# Detailed balance of multilevel bisection: limits and scaling

A bisection move rebuilds a segment of an imaginary-time path from its coarsest midpoint down to its finest beads and tests each level before the next one is drawn. This page proves the acceptance rule, then derives how the acceptance scales for a three-level move.

## The rule and its premises

Let $s$ be the current path and $s'$ the proposed one. A segment of $2^L$ links has fixed ends. Level $l$ adds $n=2^{l-1}$ midpoints, with $l=1,\dots,L$ taken from coarse to fine.

- $T_l(s'|s)>0$ is the normalised probability density of drawing the level-$l$ midpoints of $s'$ when $s$ is current and the coarser beads of $s'$ are already set.
- $\pi_l(s)>0$ depends on the beads of levels up to $l$ and on the fixed beads.
- $\pi_L$ is the target density of the discretised path, up to a constant factor.
- The segment is chosen with a probability that does not depend on the path.

Level $l$ is accepted with probability

$$A_l(s'|s)=\min\left[1,\frac{T_l(s|s')}{T_l(s'|s)}\,\frac{\pi_l(s')\,\pi_{l-1}(s)}{\pi_l(s)\,\pi_{l-1}(s')}\right].$$

A rejection at any level ends the move and keeps $s$.

**Proof.** Write $w_l=\pi_l/\pi_{l-1}$. Multiplying out the minimum gives

$$w_l(s)T_l(s'|s)A_l(s'|s)=\min\left[w_l(s)T_l(s'|s),\,w_l(s')T_l(s|s')\right].$$

The right side is unchanged when $s$ and $s'$ are exchanged. Take the product over all levels. The factors $w_l$ telescope to $\pi_L/\pi_0$, and $\pi_0(s)=\pi_0(s')$ because $\pi_0$ contains fixed beads alone. With $P(s'|s)=\prod_l T_lA_l$ this leaves

$$\pi_L(s)P(s'|s)=\pi_L(s')P(s|s').$$

The intermediate $\pi_l$ cancel. They change the acceptance, but not the sampled density.

## Free sampling

Let $\tau$ be the duration of the finest link, in units of inverse energy, let $\tau_l=2^{L-l}\tau$, and let $\lambda=\hbar^2/2m$. Choose $\pi_l\propto K_l\,e^{-U_l}$, where $K_l$ is the product of free-particle kernels over links of duration $\tau_l$. For a midpoint $x$ between neighbours $a$ and $b$, each coordinate obeys

$$\frac{K(a,x;\tau_l)\,K(x,b;\tau_l)}{K(a,b;2\tau_l)}=\frac{1}{\sqrt{2\pi}\,\sigma_l}\exp\left[-\frac{(x-\frac{a+b}{2})^2}{2\sigma_l^2}\right],\qquad \sigma_l^2=\lambda\tau_l.$$

Drawing midpoints from this Gaussian makes $T_l=K_l/K_{l-1}$ for the drawn path. All kinetic factors cancel, and

$$A_l=\min\left[1,e^{-\Delta U_l+\Delta U_{l-1}}\right],\qquad \Delta U_l=U_l(s')-U_l(s),\quad \Delta U_0=0.$$

## Model and dimensionless groups

The model system is one para-H₂ molecule in a void of a gate oxide. The molecule is a distinguishable point particle of mass 2.016 amu, and the void is an isotropic harmonic well $V=\frac12 m\omega^2r^2$ with an assumed quantum $\hbar\omega=$ 10 meV. The temperature is 20 K, the closed path has $M=$ 32 links, and the move has $L=3$. All numbers below belong to this model.

The potential action is the trapezoidal sum: $U_l$ is $\tau_l$ times the sum of $V$ over the beads of level up to $l$, with half weight at the segment ends. Hence

$$U_l-U_{l-1}=\tau_l\sum_{j=1}^{n}\left[V(x_j)-\tfrac12V(a_j)-\tfrac12V(b_j)\right].$$

At the coarsest level the lengths are $\sigma_1$ and the distance $R$ of the segment ends from the well centre, here with both ends at the same point. Two groups follow:

$$\theta_1=\hbar\omega\tau_1=\frac{4\hbar\omega}{Mk_BT},\qquad X=\frac{R}{\sigma_1}.$$

With $\xi$ the midpoint's displacement from $R$ in units of $\sigma_1$, the first exponent is $U_1-U_0=\frac14\theta_1^2(\xi^2+2\mathbf X\cdot\boldsymbol\xi)$. Under free sampling its variance is $\frac{1}{16}\theta_1^4(6+4X^2)$. The curvature and force parts are equal at

$$R_\times=\sqrt{3/2}\;\sigma_1 .$$

Below $R_\times$ curvature dominates the variance, above it the force does. The two limits are treated in turn.

## Force regime

Let $\theta_1\to0$ and $X\to\infty$ at fixed

$$k=\tfrac12\theta_1^2X=f\,\tau_1\sigma_1=\frac{\hbar f\,\tau_1^{3/2}}{\sqrt{2m}},\qquad f=m\omega^2R.$$

The potential is then linear over the segment. The neighbours drop out of the bracket above, and each midpoint contributes $f\tau_l\sigma_l\xi_j$, where $\xi_j$ is now its scaled offset from the neighbours' mean along the gradient of $V$. At level $l$ the normalised sum $\sum_j\xi_j/\sqrt n$ therefore enters with the coefficient

$$k_l=\sqrt n\,f\tau_l\sigma_l=k/n .$$

In the target density this sum is Gaussian with mean $-k_l$ and unit variance. In the proposal it has mean 0 and unit variance. The difference $v$, proposed minus current, has mean $k_l$ and variance 2, so the mean acceptance is

$$\int_{-\infty}^{\infty}\frac{e^{-(v-k_l)^2/4}}{\sqrt{4\pi}}\min[1,e^{-k_lv}]\,dv=\mathrm{erfc}(k_l/2).$$

The sums of different levels are independent in both densities. The whole move is accepted with mean probability

$$A=\prod_{l=1}^{L}\mathrm{erfc}\left(\frac{k}{2^l}\right).$$

**Small $k$.** From $\mathrm{erfc}(z)=1-2z/\sqrt\pi+\dots$,

$$A=1-\frac{2k}{\sqrt\pi}\left(1-2^{-L}\right)+\dots$$

The loss per level halves from each level to the next finer one.

**Large $k$, $L=3$.** From $\mathrm{erfc}(z)=\frac{e^{-z^2}}{z\sqrt\pi}\left(1-\frac{1}{2z^2}+\dots\right)$,

$$A=\frac{64}{\pi^{3/2}k^3}\,e^{-21k^2/64}\left(1-\frac{42}{k^2}+\dots\right).$$

**Crossover.** For $L=3$, $A=\frac12$ at $k_{1/2}=$ 0.618.

**Scaling.** At fixed force, $k\propto f\,m^{-1/2}(MT)^{-3/2}$. One more coarse level at fixed $\tau$ doubles $\tau_1$ and multiplies $k$ by $2^{3/2}$. One more fine level at fixed $\tau_1$ leaves $k$ alone and multiplies $A$ by $\mathrm{erfc}(k/2^{L+1})$, which tends to 1 as $L$ grows.

## What early rejection gains

Count the new beads at which $V$ is evaluated. For $L=3$ the mean count is

$$N=1+2\,\mathrm{erfc}(k/2)+4\,\mathrm{erfc}(k/2)\,\mathrm{erfc}(k/4).$$

A single test of all 7 beads has the squared coefficient $k^2(1+\frac14+\frac1{16})$ and therefore the acceptance $\mathrm{erfc}(\sqrt{21}\,k/8)$. The ratio of accepted moves per evaluation, multilevel over single test, is

$$G=\frac{7A}{N\,\mathrm{erfc}(\sqrt{21}\,k/8)} .$$

Expanding each factor to first order in $k$ gives

$$G=1+\left(\frac{\sqrt{21}}{4}-\frac{17}{28}\right)\frac{k}{\sqrt\pi}+\dots$$

The coefficient is positive, so the level tests gain at small $k$. For large $k$, $N\to1$, the exponentials cancel and

$$G\to\frac{56\sqrt{21}}{\pi k^2}.$$

There the single test gains. The ratio passes through 1 at $k=$ 7.26, where the multilevel acceptance is 5.80 × 10⁻¹⁰.

Multilevel bisection yields more accepted moves per evaluation than a single test of all 7 beads up to $k=$ 7.26, and fewer beyond it. The plot shows their ratio $G$ against $k$ in the force regime, with $L=3$ held fixed. Between the two limits the gain passes through a maximum above 2.

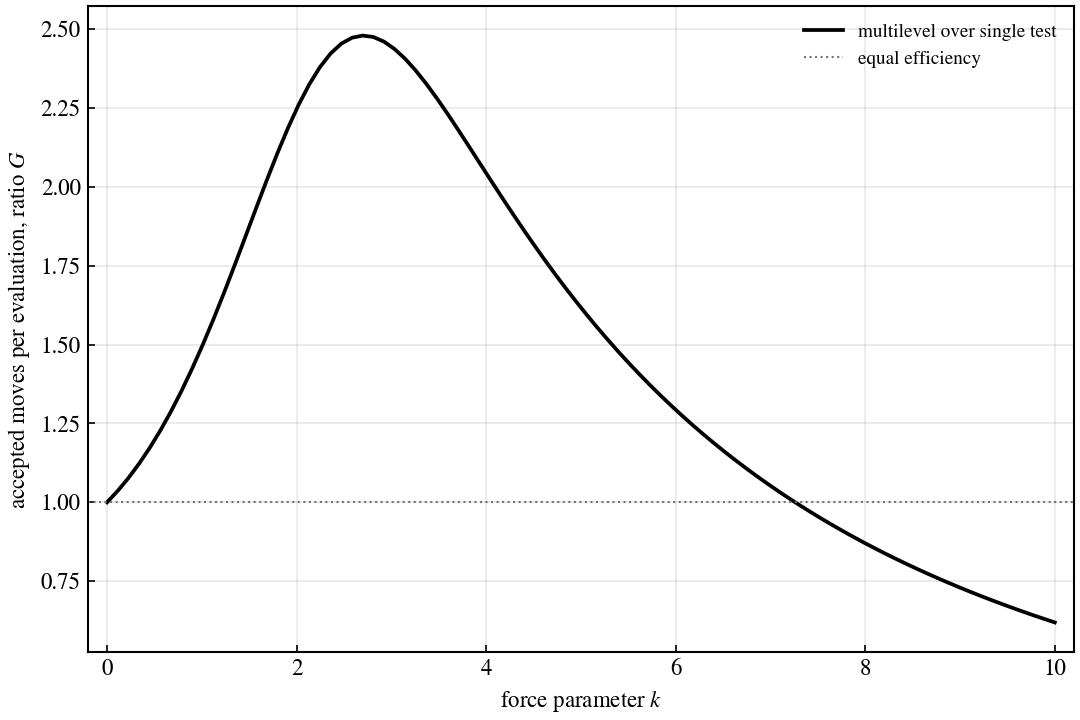

## Curvature regime

Put both segment ends at the well centre, $X=0$. In units of $\sigma_1$ the proposed midpoint has variance 1 per coordinate, and the current one has variance $1/p$. To find $p$, set $\theta=\theta_1/4$. The seven interior beads have the precision matrix $\mathsf K/(2\lambda\tau)$ per coordinate, with $2+\theta^2$ on the diagonal of $\mathsf K$ and $-1$ beside it. Its central inverse element is $\sinh^2(4\mu)/(\sinh\mu\,\sinh8\mu)$, where $2\sinh(\mu/2)=\theta$. Thus

$$p=4\sinh\mu\,\coth4\mu .$$

Let $\rho$ and $\rho'$ be the current and proposed radii, and let $y=\theta_1^2/2$. Their joint density is $\frac2\pi p^{3/2}\rho^2\rho'^2e^{-(p\rho^2+\rho'^2)/2}$, and the test is $\min[1,e^{-y(\rho'^2-\rho^2)/2}]$. Let $u$ be the smaller radius over the larger one. Integrating over the larger radius gives the mean acceptance of the first level:

$$B=\frac{16}{\pi}p^{3/2}\int_0^1u^2\left[\frac{1}{(p+u^2)^3}+\frac{1}{(1+y+(p-y)u^2)^3}\right]du .$$

**Small $\theta_1$.** The exponent is already of order $y$, so $p$ may be set to 1 in its average. By symmetry the loss is $\frac y4\langle|\rho'^2-\rho^2|\rangle$, and the average is $8/\pi$. Hence

$$B=1-\frac{\theta_1^2}{\pi}+\dots$$

**Large $\theta_1$.** Here $p=\theta_1^2/8+4+\dots$ and $y=4p-16+\dots$. Expanding the integrand in $1/p$ gives

$$B=\frac{16}{\pi p^{3/2}}\left(J_0+\frac{J_1}{p}+\dots\right),$$

$$J_0=\frac13+\int_0^1\frac{u^2\,du}{(4-3u^2)^3},\qquad J_1=-\frac35+3\int_0^1\frac{u^2(15-16u^2)}{(4-3u^2)^4}\,du,$$

with $J_0=$ 0.402 and $J_1=$ −0.452. The acceptance falls as $\theta_1^{-3}$, one power for each dimension of space.

**Crossover.** $B=$ 0.563 at $\theta_1=$ 1.6 and $B=$ 0.455 at $\theta_1=$ 2. By continuity $B=\frac12$ lies between them.

## Numbers for the para-H₂ model

The groups and lengths at 20 K are:

| quantity | value |
|---|---|
| $\theta_1$ | 0.725 |
| $\sigma_1$ | 0.274 Å |
| $R_\times$ | 0.336 Å |
| thermal root-mean-square radius | 0.559 Å |

The thermal radius is that of the continuous path, $\langle r^2\rangle=\frac{3\hbar}{2m\omega}\coth\frac{\hbar\omega}{2k_BT}$. It exceeds $R_\times$, so segment ends at this radius lie on the force side of the crossover.

For the force regime, replace the well by its tangent at the thermal radius. This linear model has $k=$ 0.537:

| level | new beads | $\sigma_l$ (Å) | $k_l$ | mean acceptance |
|---|---|---|---|---|
| 1 | 1 | 0.274 | 0.537 | 0.704 |
| 2 | 2 | 0.194 | 0.268 | 0.850 |
| 3 | 4 | 0.137 | 0.134 | 0.924 |

- The whole move is accepted with probability 0.553, at a mean of 4.80 bead evaluations.
- A single test of all 7 beads would be accepted with probability 0.664. The gain is $G=$ 1.21.
- A fourth, coarser level at the same $\tau$ would lower the acceptance to 0.118.
- With the force and $M$ held fixed, the three-level acceptance equals $\frac12$ at 18.2 K.

For segment ends at the centre of the full harmonic well, the first level is accepted with probability 0.859. The small-$\theta_1$ law gives 0.833.